# Under-bump metal loss with the current reversed

A metal layer of thickness $h$ and volume per atom $\Omega$ dissolves into solder. The $x$ axis runs from the layer face, $x=0$, to a sink at $x=H$. The solute concentration is held at $c_s$ at the face and at $c_a$ at the sink, with $c_s>c_a>0$. With diffusivity $D$ and drift speed $v$, both uniform, the steady flux and the layer's life are

$$J=\frac{v\,(c_s-c_a e^{-P})}{1-e^{-P}},\qquad P=\frac{vH}{D},\qquad t=\frac{h}{J\,\Omega}\quad (J>0).$$

The comments below fill in the steps and follow them to negative $P$.

**1. On "steady flux": where the exponentials come from.** The flux along $+x$ is $J=vc-D\,dc/dx$, and in the steady state it does not depend on $x$. Multiplication by $e^{-vx/D}$ turns the right side into a derivative:

$$J e^{-vx/D}=-D\,\frac{d}{dx}\left(c\,e^{-vx/D}\right).$$

Integration from $0$ to $H$ gives $J(D/v)(1-e^{-P})=D(c_s-c_ae^{-P})$, which is the stated flux. No step used the sign of $v$. As $P\to0$ the flux tends to $J_0=D(c_s-c_a)/H$.

**2. On "drift speed": which current direction is negative.** Let $j$ be the conventional current density along $+x$, $\rho$ the solder resistivity and $Z$ the effective charge number of the solute. The force is $Ze\rho j$, and the Einstein relation gives $v=DZe\rho j/(k_BT)$. Hence

$$P=\frac{Ze\rho jH}{k_BT}.$$

The diffusivity has cancelled. For $Z<0$ the solute drifts with the electrons. Electrons flowing from layer to sink give $P>0$; the reversed current, $j>0$, gives $P<0$.

**3. On negative $P$: a form with positive quantities.** Put $v=-u$ and $P=-p$, with $u,p>0$. Then

$$J=\frac{u\,(c_s-c_ae^{p})}{e^{p}-1}.$$

The denominator is positive, so the numerator decides the direction. The layer loses metal for $p<\ln(c_s/c_a)$, stays unchanged at equality, and gains metal beyond it, provided the sink can supply atoms at $c_a$. At equality the profile is $c=c_se^{-ux/D}$: diffusion outward and drift inward cancel at every $x$.

**4. A small model: one free plane.** Take three planes a distance $a=H/2$ apart. The outer two have concentrations $c_s$ and $c_a$; the middle one, $c_1$, is free. Atoms hop to the next plane at rate $k_+$ along $+x$ and $k_-$ along $-x$. A plane holds $ac$ atoms per area, so the two fluxes are

$$J=a(k_+c_s-k_-c_1),\qquad J=a(k_+c_1-k_-c_a).$$

Equating them gives

$$c_1=\frac{k_+c_s+k_-c_a}{k_++k_-},\qquad J=\frac{a\,(k_+^2c_s-k_-^2c_a)}{k_++k_-}.$$

For $k_+\neq k_-$, define $v=a(k_+-k_-)$ and $P=2\ln(k_+/k_-)$. Dividing numerator and denominator by $k_+^2$ then gives

$$J=\frac{v\,(c_s-c_ae^{-P})}{1-e^{-P}}.$$

This is the general statement, obtained from one unknown concentration. The factor $e^{-P}$ is the ratio of backward to forward rates, multiplied over two hops.

**5. Matching the planes to a given solder.** For given $v$ and $D$, set $f=P/2$ and choose

$$k_+=\frac{v}{a(1-e^{-f})},\qquad k_-=\frac{v}{a(e^{f}-1)}.$$

Both rates are positive for either sign of $v$. They satisfy $a(k_+-k_-)=v$ and $k_+/k_-=e^{f}$, so the model's flux equals the continuous one. The continuous profile,

$$c(x)=c_s-(c_s-c_a)\frac{1-e^{vx/D}}{1-e^{P}},$$

also passes through $c_1$ at $x=H/2$.

**6. On "$D$": a trap in the hopping model.** An unbounded chain with the same rates has a variance growing at $a^2(k_++k_-)$ per unit time, hence a spreading coefficient $D_w=a^2(k_++k_-)/2$. This is not the $D$ in $P$: it gives $vH/D_w=4\tanh(P/4)$. The $D$ that belongs in the exponent is $vH/P$, which keeps the ratio of hop rates tied to the force through $k_+/k_-=e^{Fa/(k_BT)}$, with $F=Ze\rho j$.

**7. Numbers for the reversed current.** The system is a model metal layer in the place of a copper under-bump layer. The conditions are $T=$ 420 K, $H=$ 100 µm, $h=$ 5 µm and $j=$ 3 × 10⁴ A/cm². The assumed parameters are $Z=$ −5, $\rho=$ 1.5 × 10⁻⁷ V m/A, $D=$ 10⁻⁷ cm²/s, $c_s=$ 2 × 10¹⁸ cm⁻³, $c_a=$ 4 × 10¹⁷ cm⁻³ and $\Omega=$ 0.012 nm³. The lifetimes are therefore the model's.

The formula of comment 2 gives $P=$ −0.622, and the drift speed is $v=$ −62.2 nm/s, toward the layer. The one-plane model has

- $k_+=$ 0.00341 s⁻¹ and $k_-=$ 0.00465 s⁻¹;
- $c_1=$ 1.08 × 10¹⁸ cm⁻³;
- $J=$ 9.05 × 10¹² cm⁻² s⁻¹.

The general formula gives $J=$ 9.05 × 10¹² cm⁻² s⁻¹. Using $D_w$ by mistake would replace the exponent −0.6217 by −0.6167.

**8. On "lasts": what the division assumes.** The layer contains $h/\Omega$ atoms per area and obeys $dh/dt=-\Omega J$. Dividing by a constant $J$ requires that the steady flux holds from the start, that $c_s$, $c_a$, $H$, $T$ and the current stay fixed, that loss is uniform over the area, and that the layer supplies every atom leaving its face. For $J\le0$ there is no time of exhaustion, and a negative quotient must not be read as one.

| Current | $P$ | $J$ (cm⁻² s⁻¹) | Life (s) |
|---|---|---|---|
| Forward | 0.622 | 2.40 × 10¹³ | 1.74 × 10⁶ |
| None | 0 | 1.60 × 10¹³ | 2.60 × 10⁶ |
| Reversed | −0.622 | 9.05 × 10¹² | 4.60 × 10⁶ |
| Reversed, tripled | −1.87 | −1.99 × 10¹² | none: the layer gains |

**9. On "reversed": the flux does not merely change sign.** Diffusion keeps its direction when drift turns round. For equal current magnitudes, the forward flux $J_f$ and the reversed flux $J_r$ obey

$$J_f-J_r=u(c_s+c_a),\qquad J_f+J_r=u(c_s-c_a)\coth\frac p2.$$

The second relation makes their mean $J_0\,(p/2)\coth(p/2)$. Since $\tanh y<y$ for $y>0$, this mean exceeds $J_0$. Equal times of steady forward and reversed flux thus remove more metal than the same total time without current.

**10. The current that stops the loss.** Setting $p=\ln(c_s/c_a)$ in comment 2 gives, for $Z<0$,

$$j_{\rm stop}=\frac{k_BT\ln(c_s/c_a)}{|Z|e\rho H}.$$

For the model this is 7.77 × 10⁴ A/cm², at $P=$ −1.61. The chosen current lies below it, so the layer is still consumed, but more slowly than without current. The tripled current lies above it. If the sink were perfect, $c_a=0$, the reversed flux would be $uc_s/(e^p-1)>0$ for every finite $p$: reversal would then slow the loss without stopping it.

With the sink held at $c_a=$ 4 × 10¹⁷ cm⁻³ the flux falls through zero at $j_{\rm stop}$, whereas with a perfect sink it falls but stays positive. Both curves show $J$ against the reversed current density $j$, with $T=$ 420 K, $H=$ 100 µm, $Z=$ −5, $\rho=$ 1.5 × 10⁻⁷ V m/A, $D=$ 10⁻⁷ cm²/s and $c_s=$ 2 × 10¹⁸ cm⁻³ held fixed.

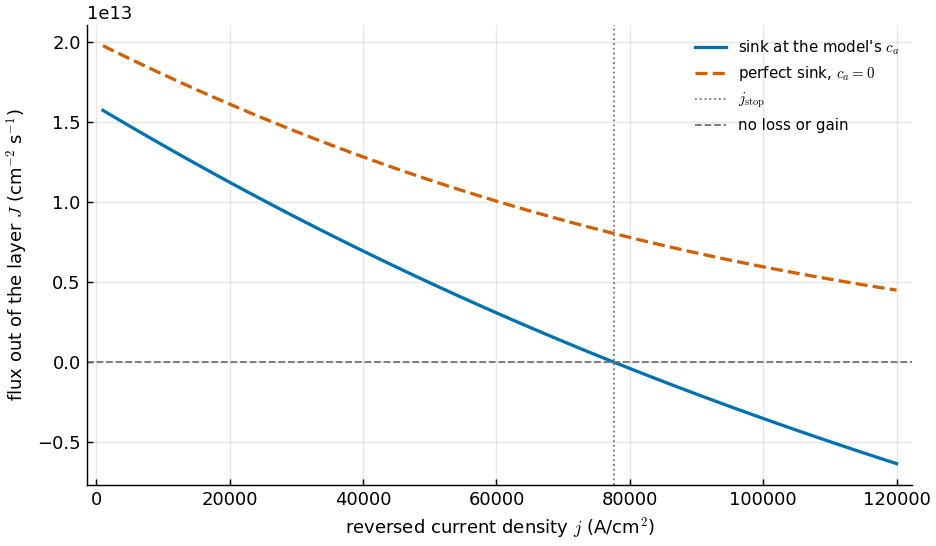

